# Threshold and stress diffusivity from nucleation times in a blocked line

## The readings

I have a set of readings for a model metal line of the Co-capped Cu kind. They were made up for this exercise and rounded as data are. All lines have length $L=$ 50 µm, both ends are blocked to atoms, and all share one temperature. The stress is uniform before the current starts. Each nucleation time is the median of a group of lines. Errors are independent standard errors.

| Test | Current density (mA/µm²) | Reading | Standard error |
|---|---|---|---|
| 1, nucleation time | 32 | 9.42 × 10⁵ s | 2.8 × 10⁴ s |
| 2, nucleation time | 45 | 3.34 × 10⁵ s | 1.1 × 10⁴ s |
| 3, nucleation time | 36 | 5.95 × 10⁵ s | 1.8 × 10⁴ s |
| 0, stress difference between the ends | 20 | 590 MPa | 20 MPa |

Test 0 was read after 4 × 10⁶ s under current, with no void formed.

**Problem.** From these readings I want the critical stress $s_c$, the stress diffusivity $K$ and the effective charge number $Z^*$, each with its error. I infer the parameters from tests 0, 1 and 2 and keep test 3 as a check. For $Z^*$ I also need a resistivity $\rho$ and an atomic volume $\Omega$, and I assume 40 nΩ m and 0.012 nm³ for the model line.

## Stress in the blocked line

I put $x=0$ at the cathode end, where electrons enter, and $x=L$ at the anode end. Tension is positive, $j$ is the magnitude of the current density, and $e$ is the elementary charge. The electron wind pushes atoms toward $+x$ with force $eZ^*\rho j$, where $Z^*>0$ is a magnitude. Stress is counted from its uniform initial value, so $s_c$ is the rise in tension needed for a void.

An atom in tension $\sigma$ has its chemical potential lowered by $\Omega\sigma$, so a stress gradient adds a force $\Omega\,\partial\sigma/\partial x$. With diffusivity $D$, mobility $D/(k_BT)$ and $1/\Omega$ atoms per volume, the flux is

$$J=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad G=\frac{eZ^*\rho j}{\Omega}.$$

Let $B$ be the effective modulus of the embedded line: a small fractional loss of atoms raises the tension by $B$ times that loss. Conservation of atoms then gives, for constant $D$ and $B$,

$$\frac{\partial\sigma}{\partial t}=K\frac{\partial^2\sigma}{\partial x^2},\qquad K=\frac{DB\Omega}{k_BT}.$$

Blocked ends mean $J=0$, hence $\partial\sigma/\partial x=-G$ at both ends. Integrating the equation over the line shows that the mean of $\sigma$ stays at zero. The steady state is therefore

$$\sigma_\infty(x)=G\left(\frac L2-x\right).$$

Its tension at the cathode is $GL/2$, and the difference between the ends is $GL$.

The departure from the steady state has zero slope at both ends, so I expand it in cosines. The initial condition $\sigma=0$ requires the coefficients

$$\frac2L\int_0^L G\left(\frac L2-x\right)\cos\frac{n\pi x}{L}\,dx=\frac{2GL\,[1-(-1)^n]}{n^2\pi^2},\qquad n\ge1.$$

Even $n$ drop out, and odd $n$ have coefficient $4GL/(n^2\pi^2)$. With $\tau=L^2/(\pi^2K)$,

$$\sigma(x,t)=G\left(\frac L2-x\right)-\sum_{n\ \mathrm{odd}}\frac{4GL}{n^2\pi^2}\cos\frac{n\pi x}{L}\,e^{-n^2t/\tau}.$$

The slope $\partial\sigma/\partial x$ obeys the same diffusion equation, starts at zero and is held at $-G$ at the ends. By the maximum principle it stays between $-G$ and zero, so the largest tension sits at the cathode.

## Time to nucleation

At $x=0$ the series reads

$$\sigma(0,t)=\frac{GL}{2}\left[1-\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2t/\tau}}{n^2}\right].$$

Since $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$, the bracket starts at zero. Each term then makes it rise toward one. A void nucleates when $\sigma(0,t)=s_c$, which needs $GL>2s_c$.

Near the threshold the line has to wait until the slowest mode has almost died. The third mode is then smaller than the first by the factor $e^{-8t/\tau}/9$. Keeping $n=1$ alone and solving for the time gives

$$t=\frac{L^2}{\pi^2K}\ln\left\{\frac{8}{\pi^2\left[1-2s_c/(GL)\right]}\right\}.$$

The time diverges logarithmically as $GL$ falls to $2s_c$. Each halving of the distance $1-2s_c/(GL)$ adds $\tau\ln2$ to it.

## What the times can tell

I write $G=bj$ with $b=eZ^*\rho/\Omega$, and define the threshold current density of this line as

$$j_c=\frac{2s_c}{bL}.$$

The nucleation time becomes

$$t(j)=\tau\,y(j),\qquad y(j)=\ln\frac{8j}{\pi^2(j-j_c)}.$$

If I multiply $s_c$ and $b$ by the same factor, $j_c$ and hence every nucleation time stay as they were. Times alone therefore yield $j_c$ and $\tau$, but cannot separate the critical stress from the strength of the wind. Test 0 breaks this tie. Once its stress has settled, the difference between the ends is

$$\Delta\sigma_0=bj_0L.$$

Eliminating $b$ leaves

$$s_c=\frac{\Delta\sigma_0}{2}\,\frac{j_c}{j_0}.$$

Neither $\rho$ nor $\Omega$ enters $s_c$. They enter through $Z^*=b\Omega/(e\rho)$.

The groups may contain lines of different $s_c$. If $K$ and $b$ are common to a group, $t$ rises with $s_c$, and the median time belongs to the median $s_c$. Lines that never nucleate count as infinite times, and the median stays finite as long as they are fewer than half. The critical stress I infer is then the median one.

## One equation for the threshold

Dividing the two times removes $\tau$:

$$\frac{t_1}{t_2}=\frac{y(j_1)}{y(j_2)}.$$

The one unknown is $j_c$. I look for it in the window $\tfrac35j_2<j_c<j_1$, where both currents are near enough to threshold for the single mode. To see that the window holds at most one root, I define

$$a(j)=\frac{1}{(j-j_c)\,y(j)}.$$

Since $\partial y/\partial j_c=1/(j-j_c)$,

$$\frac{d}{dj_c}\ln\frac{y(j_1)}{y(j_2)}=a(j_1)-a(j_2).$$

The sign follows from how the denominator of $a$ changes with $j$:

$$\frac{d}{dj}\left[(j-j_c)\,y(j)\right]=y(j)-\frac{j_c}{j}.$$

With $u=j_c/j$, the right side is $\ln(8/\pi^2)-\ln(1-u)-u$. Its derivative in $u$ is $u/(1-u)>0$, and at $u=\tfrac35$ it equals 0.106. It is therefore positive for all $u\ge\tfrac35$. This makes $a(j)$ fall with $j$, so $a(j_1)>a(j_2)$ and the ratio of times rises with $j_c$ across the window.

At the lower edge of the window the ratio is 2.33. At the upper edge it tends to infinity, because $y(j_1)$ diverges. The measured ratio is 2.82, which lies between, so there is one root in the window.

## The inferred parameters

Solving numerically, I find

- $j_c=$ 29.8 mA/µm²;
- $y(j_1)=$ 2.47 and $y(j_2)=$ 0.876;
- $\tau=t_2/y(j_2)=$ 3.81 × 10⁵ s.

The diffusivity follows from $K=L^2/(\pi^2\tau)$:

$$K=\frac{L^2\,y(j_2)}{\pi^2t_2}.$$

Its value is 664 nm²/s. The stress reading of test 0 then gives

- $s_c=$ 440 MPa;
- $Z^*=\Delta\sigma_0\Omega/(e\rho j_0L)=$ 1.10.

The value of $Z^*$ rests on the assumed resistivity and atomic volume. All these values belong to the model line.

Because the threshold condition is $GL=2s_c$, the product $jL$ at threshold is the same for every length with these $s_c$ and $b$. At the current density of test 2, a line shorter than 33.1 µm would never nucleate a void.

## Three checks

**Dropped modes.** At the time of test 2 the third mode is 0.010 % of the first. I also solved the two nucleation conditions with the first six odd modes kept. The threshold current density changes by 0.0035 % and $\tau$ by 0.019 %. Both changes are smaller than the errors derived below.

**Settling of test 0.** The stress differs by the same amount and with opposite sign at the two ends, so the difference between them has not yet reached $bj_0L$ by the fraction

$$\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2t/\tau}}{n^2}.$$

At the time of reading, its first term is 2.3 × 10⁻⁵. This is below the fractional error of the stress reading, 0.034. The test also ran at $j_0<j_c$, in agreement with the absence of a void.

**Test 3.** With $j_c$ and $\tau$ from tests 1 and 2, the predicted time at 36 mA/µm² is 5.91 × 10⁵ s. The reading is 5.95 × 10⁵ s. I compare the difference with its error after deriving how errors propagate.

The plot below shows the nucleation time $t=\tau y(j)$ against current density for $L=$ 50 µm, with $j_c$ and $\tau$ held at their inferred values. The curve passes through tests 1 and 2 by construction, and test 3 lies close to it. Toward the left edge the time climbs steeply, since the threshold at 29.8 mA/µm² lies just outside the plotted range.

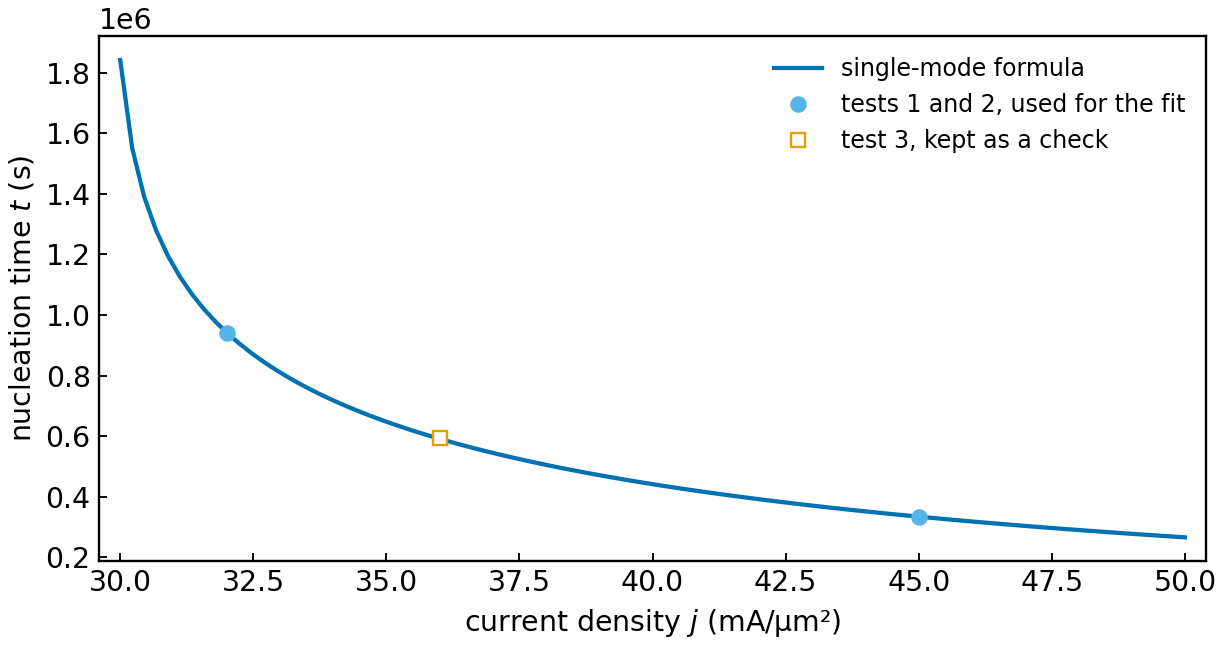

## How errors in the times carry through

Let $\varepsilon_i=\delta t_i/t_i$ be the fractional error of time $i$, and write $a_i=a(j_i)$. To first order, the logarithm of $t_i=\tau y(j_i)$ gives

$$\varepsilon_i=\delta\ln\tau+a_i\,\delta j_c,\qquad i=1,2.$$

Subtracting the two equations gives the first result below, and eliminating $\delta j_c$ gives the second:

$$\delta j_c=\frac{\varepsilon_1-\varepsilon_2}{a_1-a_2},\qquad \delta\ln\tau=\frac{a_1\varepsilon_2-a_2\varepsilon_1}{a_1-a_2}.$$

For independent errors with fractional standard errors $e_1$ and $e_2$, the standard errors are

$$\Delta j_c=\frac{\sqrt{e_1^2+e_2^2}}{a_1-a_2},\qquad \Delta\ln\tau=\frac{\sqrt{a_1^2e_2^2+a_2^2e_1^2}}{a_1-a_2}.$$

With $L$ taken as free of error, $K\propto1/\tau$ has the same fractional error as $\tau$. The stress reading is independent of the times, so

$$\left(\frac{\Delta s_c}{s_c}\right)^2=\left(\frac{\Delta j_c}{j_c}\right)^2+e_0^2,$$

where $e_0$ is the fractional error of $\Delta\sigma_0$. With $\rho$ and $\Omega$ fixed, $Z^*$ carries the fractional error $e_0$.

| Parameter | Value | Standard error | Error in % |
|---|---|---|---|
| $j_c$ (mA/µm²) | 29.8 | 0.41 | 1.4 |
| $K$ (nm²/s) | 664 | 39 | 5.9 |
| $s_c$ (MPa) | 440 | 16 | 3.7 |
| $Z^*$ | 1.10 | 0.037 | 3.4 |

The times have fractional errors of 3.0 % and 3.3 %. The threshold comes out with a smaller fractional error than either time, and $K$ with a larger one. The larger part of the error in $s_c$ comes from the stress reading.

In the limit $j_1\to j_c$, the product $(j_1-j_c)\,y(j_1)$ tends to zero, so $a_1\to\infty$. At fixed $e_1$ and $e_2$, $\Delta j_c$ tends to zero and $\Delta\ln\tau$ tends to $e_2$. A test close to threshold fixes the threshold, and the test farther away fixes the diffusivity.

## Linked errors and the third test

The errors of $j_c$ and $\tau$ are linked, since both come from the same two times. Averaging the product of the two error formulas gives the covariance

$$\langle\delta j_c\,\delta\ln\tau\rangle=-\frac{a_1e_2^2+a_2e_1^2}{(a_1-a_2)^2}.$$

The correlation coefficient is −0.928. If the true threshold is higher than my estimate, the true $\tau$ is likely to be lower and $K$ higher.

For a prediction at $j_3$ I insert both linked errors into $\delta\ln t_3=\delta\ln\tau+a_3\,\delta j_c$:

$$\delta\ln t_3=\frac{a_3-a_2}{a_1-a_2}\,\varepsilon_1+\frac{a_1-a_3}{a_1-a_2}\,\varepsilon_2.$$

The weights add up to one. Since $j_1<j_3<j_2$ and $a$ falls with $j$, both are positive, and here they are 0.265 and 0.735. The predicted time has a standard error of 1.5 × 10⁴ s. Its distance from the reading is 3900 s, while the combined standard error of prediction and reading is 2.3 × 10⁴ s. Test 3 agrees with the model within that error.

Treating the errors of $j_c$ and $\tau$ as independent would spoil such a prediction. At $j_1$ the linked formula returns $e_1$, or 3.0 %. The unlinked sum $\sqrt{(\Delta\ln\tau)^2+(a_1\Delta j_c)^2}$ would give 9.5 %.

## Finite steps instead of derivatives

Close to a divergence I want to see what a full standard error does without linearizing. I shift one time at a time and solve the ratio equation again, with the stress reading held fixed.

| Shifted reading | $j_c$ (mA/µm²) | $s_c$ (MPa) | $K$ (nm²/s) |
|---|---|---|---|
| $t_1$ raised | 30.1 | 443 | 677 |
| $t_1$ lowered | 29.5 | 435 | 650 |
| $t_2$ raised | 29.5 | 435 | 628 |
| $t_2$ lowered | 30.1 | 444 | 702 |

Raising $t_1$ moves $j_c$ by less than lowering it does. The error interval of the threshold is thus skewed toward low values, which the first-order formula cannot show.

## A common error in the current densities

Suppose all listed current densities are off by one common factor, as happens when the cross-section of the lines is misjudged. The time depends on $j_c/j$, so the inferred $j_c$ scales with that factor while $\tau$ and $K$ do not change. The critical stress depends on $j_c/j_0$ and does not change either. At fixed $\rho$, $Z^*\propto1/j_0$ takes up the inverse factor.

## Spread of lifetimes near threshold

The same derivative gives the spread within a group. Let the lines differ in $s_c$ by a small fractional spread $w$, with $K$ and $b$ common to all. To first order in $w$ the spread of nucleation times is

$$\delta t=\tau\,\frac{j_c}{j-j_c}\,w.$$

For the same $w$, the spread in seconds at $j_1$ is larger than at $j_2$ by the factor $(j_2-j_c)/(j_1-j_c)=$ 6.92, while the median time is larger by 2.82. As long as $w\ll(j-j_c)/j_c$, the spread grows as the inverse distance from threshold, and the median as the logarithm of that inverse.